Interpolative IPT at quarter filling: the Friedel condition misused at high temperature

The attempt in section 3 is WRONG. It fixes the chemical potential of a hot, narrow-band Hubbard model with the zero-temperature Friedel condition, and the resulting Green function holds too many electrons. Sections 1 and 2 are sound and supply the formulas that the wrong and the mended calculation share.

1. Model and conventions

We treat the paramagnetic single-band Hubbard model, with on-site interaction U n↑n↓ and U > 0, in dynamical mean-field theory (DMFT). The self-energy Σ then depends on frequency but not on momentum. We set ħ = kB = 1 and measure frequencies ω from the chemical potential μ. Green functions are retarded, and f(ω) = 1/[exp(ω/T) + 1]. Occupations are per spin, so quarter filling is n = 1/4.

The density of states has the fcc-type asymmetric form

  D(ε) = exp(−u/2)/[t √(πu)],  u = 1 + √2 ε/t > 0,  (1)

and vanishes below the band edge ε = −t/√2. Angle brackets ⟨…⟩ denote the average over D. With ε = t(x² − 1)/√2 this becomes an average over a standard normal variable x, which gives ⟨ε⟩ = 0, ⟨ε²⟩ = t² and ⟨ε³⟩ = 2√2 t³. The fraction of band states below ε is

  P(ε) = erf(√(u/2)).  (2)

The Fermi level of the free band at T = 0 and quarter filling solves P(ε_F) = 1/4. Its value is ε_F = −0.635 t.

The Green function at band energy ε and the local Green function are

  G_ε(ω) = 1/[ω + μ − ε − Σ(ω)],
  G(ω) = ⟨G_ε(ω)⟩ = 1/[ω + μ − Δ(ω) − Σ(ω)].  (3)

The last equality defines the hybridisation function Δ, which vanishes for t = 0. The occupation contained in G is

  n_G = −(1/π) ∫ dω f(ω) Im G(ω).  (4)

The worked example uses an assumed model interaction U = 20 t and the temperature T = 4 t. All numbers are results for this model.

2. The interpolative self-energy

Iterated perturbation theory (IPT) starts from G0(ω) = 1/[ω + μ0 − Δ(ω)]. The auxiliary level μ0 is a parameter of the method, distinct from both μ and ε_F. Let ρ0 = −Im G0/π and n0 = ∫ dω f ρ0. The second-order diagram built on G0 is

  Σ2(ω) = U² ∫ da db dc ρ0(a) ρ0(b) ρ0(c) W/(ω − a − b + c),
  W = [1 − f(a)][1 − f(b)] f(c) + f(a) f(b) [1 − f(c)].  (5)

The interpolative ansatz is

  Σ(ω) = Un + A Σ2(ω)/[1 − B Σ2(ω)].  (6)

The constant A is fixed by the tail. At large ω, (5) tends to U²[(1 − n0)² n0 + n0²(1 − n0)]/ω = U² n0(1 − n0)/ω. The moment sum rules of the Hubbard model require Σ − Un → U² n(1 − n)/ω. Hence

  A = n(1 − n)/[n0(1 − n0)].  (7)

The constant B is fixed by the atomic limit. An isolated site has G = (1 − n)/(ω + μ) + n/(ω + μ − U), and (3) with Δ = 0 turns this into

  Σ_at(ω) = Un + U² n(1 − n)/[ω + μ − (1 − n)U].  (8)

For Δ = 0 the spectrum ρ0 is a single line at −μ0, so Σ2 = U² n0(1 − n0)/(ω + μ0). The ansatz becomes

  Σ = Un + U² n(1 − n)/[ω + μ0 − B U² n0(1 − n0)].

This equals (8) if

  B = [(1 − n)U − μ + μ0]/[n0(1 − n0)U²].  (9)

Neither matching assumes a temperature or a value of μ0. Two further equations are therefore needed, for the two unknowns μ and μ0.

For t ≪ U and t ≪ T we adopt one more premise, called the narrow-band form: Δ is set to zero inside G0, while the average in (3) keeps the full D. Then Σ = Σ_at, whatever μ0 is.

In this form G_ε has two poles. With y = ω + μ, the equation 1/G_ε = 0 reads y² − (U + ε)y + (1 − n)Uε = 0. Thus G_ε = Z₋/(y − y₋) + Z₊/(y − y₊), where

  y± = (U + ε ± R)/2,  R = √[(U + ε)² − 4(1 − n)Uε],
  Z₋ = [(1 − n)U − y₋]/R,  Z₊ = 1 − Z₋.  (10)

Writing f± = f(y± − μ), the occupation (4) is

  n_G = ⟨Z₋ f₋ + Z₊ f₊⟩.  (11)

3. The wrong attempt

The task is to find μ at quarter filling for t ≪ T and t ≪ U.

W1. Use the narrow-band form, with n = 1/4 in the self-energy.

W2. The Friedel condition says that the band is quarter filled when μ − Σ(0) = ε_F. Impose it, and save the work of evaluating (11).

W3. By (3), this condition puts a pole of G_ε at ω = 0 for ε = ε_F. So μ is one of the two roots y±(ε_F). Take the lower one, which tends to ε_F as U → 0.

W4. The result is

  μ_W = y₋(ε_F) = −0.480 t at every temperature.  (WRONG)

Since y₋ = (1 − n)ε + O(ε²/U), the attempt gives μ_W = 3ε_F/4 + O(t²/U), and μ_W = 0 for isolated sites.

4. The symptom

Count the electrons. Inserting μ_W into (11) at T = 4 t gives

  n_G = 0.355,

although the self-energy was built with n = 1/4. The output occupation exceeds the input by 42 percent, so the solution is not self-consistent.

The mismatch survives as t → 0. There y₋ = 0, y₊ = U and Z₋ = 3/4, so μ_W = 0 gives n_G = 3/8 + f(U)/4, which exceeds 3/8. It also survives at U = 0, where Σ = 0 and the narrow-band premise plays no part. Line W2 then gives μ = ε_F, and the band holds ⟨f(ε − ε_F)⟩ = 0.462 electrons per spin at the same temperature.

A second sign is that μ_W does not depend on T. Let ν = 2n be the density and s the entropy per site. The Maxwell relation (∂μ/∂T)_ν = −(∂s/∂ν)_T would then make s independent of ν at this filling. For t ≪ T ≪ U, however, each site is empty or carries one spin, so

  s = −(1 − ν) ln(1 − ν) − ν ln(ν/2).

At ν = 1/2 this gives ∂s/∂ν = ln 2. The chemical potential must fall with slope −ln 2 as T rises.

5. The faulty line

The fault is in W2. To expose its premises, start from the identity

  G_ε = ∂ ln(1/G_ε)/∂ω + G_ε ∂Σ/∂ω.

Define φ(ω) = 1 − ⟨arg(1/G_ε)⟩/π, with the argument between 0 and π, so that φ → 0 as ω → −∞. Insert the identity into (4) and integrate the first term by parts:

  n_G = N + L,
  N = ∫ dω (−∂f/∂ω) φ(ω),
  L = −(1/π) Im ∫ dω f(ω) G(ω) ∂Σ/∂ω.  (12)

Where Σ is real, the argument of 1/G_ε is 0 for ε < ω + μ − Σ(ω) and π otherwise. There φ(ω) = P(ω + μ − Σ(ω)).

The Friedel condition n = P(μ − Σ(0)) follows from (12) under three premises:

(a) T = 0, so that −∂f/∂ω is a delta function and N = φ(0).
(b) Σ(0) is real, so that φ(0) = P(μ − Σ(0)).
(c) L = 0, which is Luttinger's theorem for a Fermi-liquid ground state.

For such a ground state, n_G = n and μ − Σ(0) = ε_F serve as the two equations for μ and μ0. Line W2 uses the second at high temperature and discards the first.

In the narrow-band form both terms of (12) can be evaluated. With y_p = (1 − n)U we have 1/G_ε = (y − y₋)(y − y₊)/(y − y_p). Its logarithmic derivative has three simple poles, with residues 1, 1 and −1. Writing f_p = f(y_p − μ) and using (11),

  N = ⟨f₋ + f₊⟩ − f_p,
  L = f_p − ⟨Z₊ f₋ + Z₋ f₊⟩.  (13)

At μ = μ_W and T = 4 t, the attempt has arranged φ(0) = 1/4. But N = 0.457, because the thermal window averages φ over a range of order T, wider than the lower band. Premise (a) fails. Premise (c) fails too, with L = −0.101. The two defects have opposite signs and leave an excess of 0.105 electrons per spin.

Premise (c) can fail even at T = 0. Take isolated sites at T = 0 with 0 < μ < U and μ ≠ U/2, so that n = 1/2 and y_p = U/2. Then (13) gives N = 1 and L = −1/2 for μ < U/2, but N = 0 and L = 1/2 for μ > U/2. The Friedel count is 1 or 0, while the occupation is 1/2. Here premise (a) holds and premise (c) fails.

6. The mended derivation

M1. Keep (6), (7) and (9), whose derivation holds at any temperature.

M2. Fix μ by the particle count n_G = 1/4, with the Fermi function retained in (4).

M3. Fix μ0 by a condition that is defined at any temperature. We choose n0 = n, which gives A = 1. This is a choice of closure, not a sum rule.

In the narrow-band form M2 and M3 decouple. Since n0 = f(−μ0), M3 gives μ0 = −T ln 3. Since Σ does not depend on μ0, no other choice of μ0 could have reconciled W2 with M2. At fixed n the poles and the positive weights in (10) do not depend on μ. Therefore (11) rises monotonically from 0 to 1 with μ, and M2 has a single solution.

For t → 0 that solution has a closed form. Put z = exp(μ/T) and q = exp(−U/T). Then M2 reads

  (1 − n) z/(1 + z) + n qz/(1 + qz) = n,

and clearing the denominators gives

  (1 − n) q z² + (1 − 2n) z − n = 0.  (14)

The four states of an isolated site have the partition function 1 + 2z + qz², and hence n = (z + qz²)/(1 + 2z + qz²). This rearranges to (14) as well, so the mended scheme reproduces the occupation of the atom.

At n = 1/4, (14) is 3qz² + 2z − 1 = 0. Its positive root gives

  μ_at = −T ln[1 + √(1 + 3 exp(−U/T))].  (15)

For T ≪ U this tends to −T ln 2, with the slope that the Maxwell relation demanded.

For finite t we solve M2 numerically, with (10), (11) and the density of states (1). At U = 20 t and T = 4 t the result is

  μ = −2.84 t,  μ0 = −4.39 t,  A = 1,  B = 0.179/t.

For comparison, (15) gives μ_at = −2.79 t.

7. Size of the error

Define the error as δμ = μ_W − μ, with μ the mended value. Expand both in t at fixed U and T. The mended μ has no term linear in t, because the quantity averaged in (11) is smooth in ε and ⟨ε⟩ = 0. The wrong value has the linear term 3ε_F/4. Therefore

  δμ = T ln[1 + √(1 + 3 exp(−U/T))] + 3ε_F/4 + O(t²).  (16)

The first term lies between T ln 2 and T ln 3 and does not depend on the band. The shape of the fcc-type band enters at first order through ε_F, and contributes −0.476 t.

The table lists the numerical results for U = 20 t, where μ_W = −0.480 t in every row. The column "estimate" is (16) without its O(t²) remainder, in units of t.

  T/t    mended μ/t    δμ/t    estimate    n_G at μ_W
  2      -1.46         0.98    0.91        0.335
  4      -2.84         2.36    2.32        0.355
  8      -6.03         5.55    5.52        0.382

These values rest on paramagnetic DMFT and on the narrow-band form, adopted for t ≪ U and t ≪ T. The wrong and the mended calculation share those premises, so δμ is the cost of line W2 within that form.

In every row the attempt places μ too high and overfills the band, and both errors grow from row to row. At T = 4 t the chemical potential is too high by 2.36 t, or 0.59 T, and the Green function holds 0.711 electrons per site instead of 1/2.

The gap between the wrong and the mended chemical potential widens almost linearly with temperature, as the plot for U = 20 t and n = 1/4 shows. The wrong value μ_W stays flat, while the three mended values of the table fall with the isolated-site curve (15) and lie at most 0.072 t below it. That curve follows the line −T ln 2 for T ≪ U, as the Maxwell relation demands, and bends below it once double occupancy sets in.

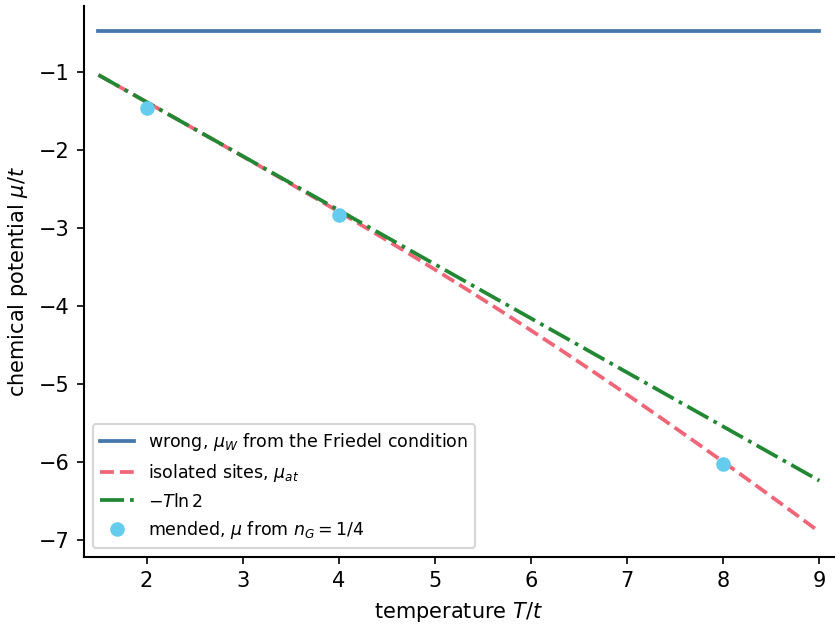

